# Three estimates of the charge outside an atomic sphere

All curves describe a model electron, the 1s state of a Coulomb potential whose nuclear charge is adjusted to set the binding energy. Panels (a) to (c) fix the level at −6 Ry and vary the sphere radius $R$ from 0 to 3 bohr.

- **(a)** Fraction outside, logarithmic. The exact black curve starts flat at 1, then bends downwards. A blue dotted line falls straight and far below it. A salmon dashed curve rises from zero, peaks near 0.4 bohr and then follows black from below. A yellow dash-dotted curve starts near 0.8 bohr and approaches from above.
- **(b)** The estimates divided by the exact result. Blue sinks from 1 towards 0; salmon climbs and yellow descends towards 1. Two markers at 2 bohr, from a density-functional calculation of a free Mn atom's 3s shell, also lie on either side of 1.
- **(c)** Decay rates. Exact black rises between flat salmon above and yellow below.
- **(d)** Relative error at $R=2$ bohr against binding energy. The lowest curve is blue up to about 0.12 Ry, salmon up to about 2 Ry, then yellow.

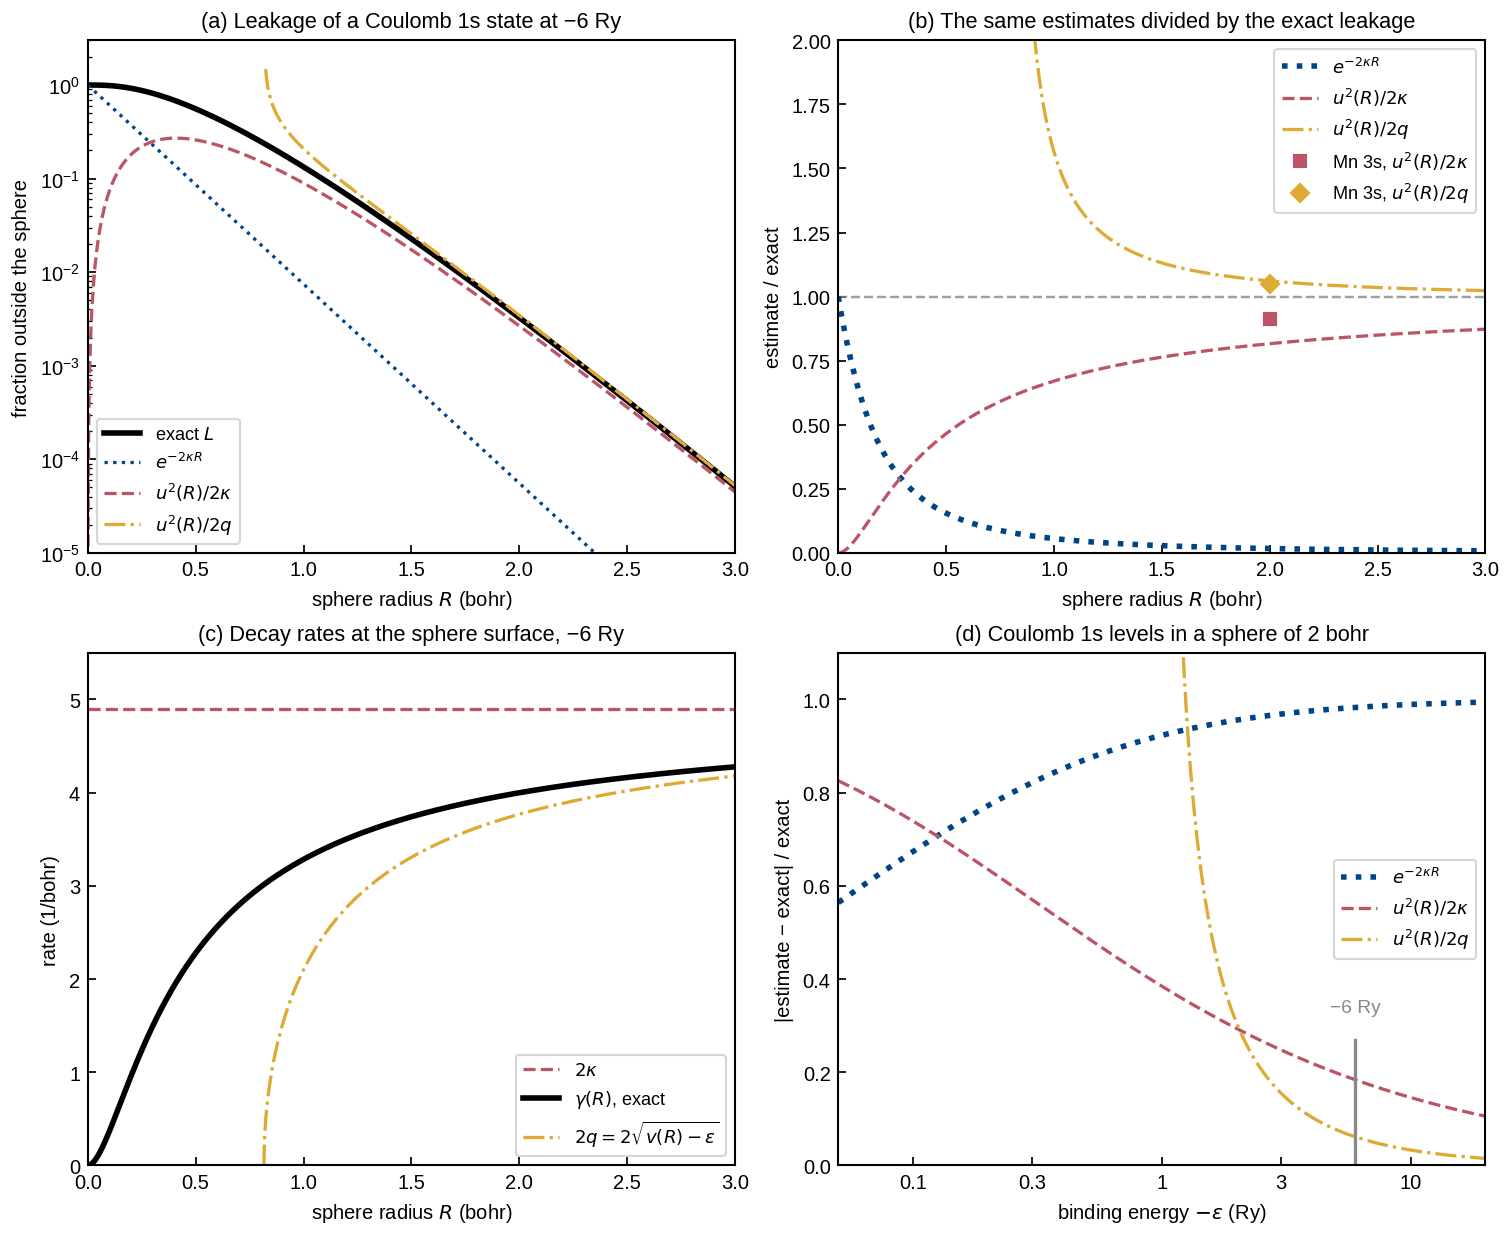

**What each estimate needs**

Blue, $e^{-2\kappa R}$, needs only the energy $\varepsilon=-\kappa^2$. It wins for small spheres or weak binding, where most of the electron is outside anyway.

The others also need the radial density at the surface, $u^2(R)$, divided by a decay rate. Salmon uses $2\kappa$, ignoring attraction outside the sphere, so it gives too little charge. Yellow uses $2q=2\sqrt{v(R)-\varepsilon}$, holding the potential $v$ at its surface value although the attraction weakens outwards, so it gives too much.

**One rule for both axes**

In this model the relative errors depend only on $\kappa R$. The handover at 2 Ry in (d) must therefore reappear at −6 Ry for $R\approx2\sqrt{2/6}\approx1.2$ bohr. There, in (b), salmon and yellow lie equally far from 1. For larger spheres yellow is the better choice, and salmon supplies the lower limit.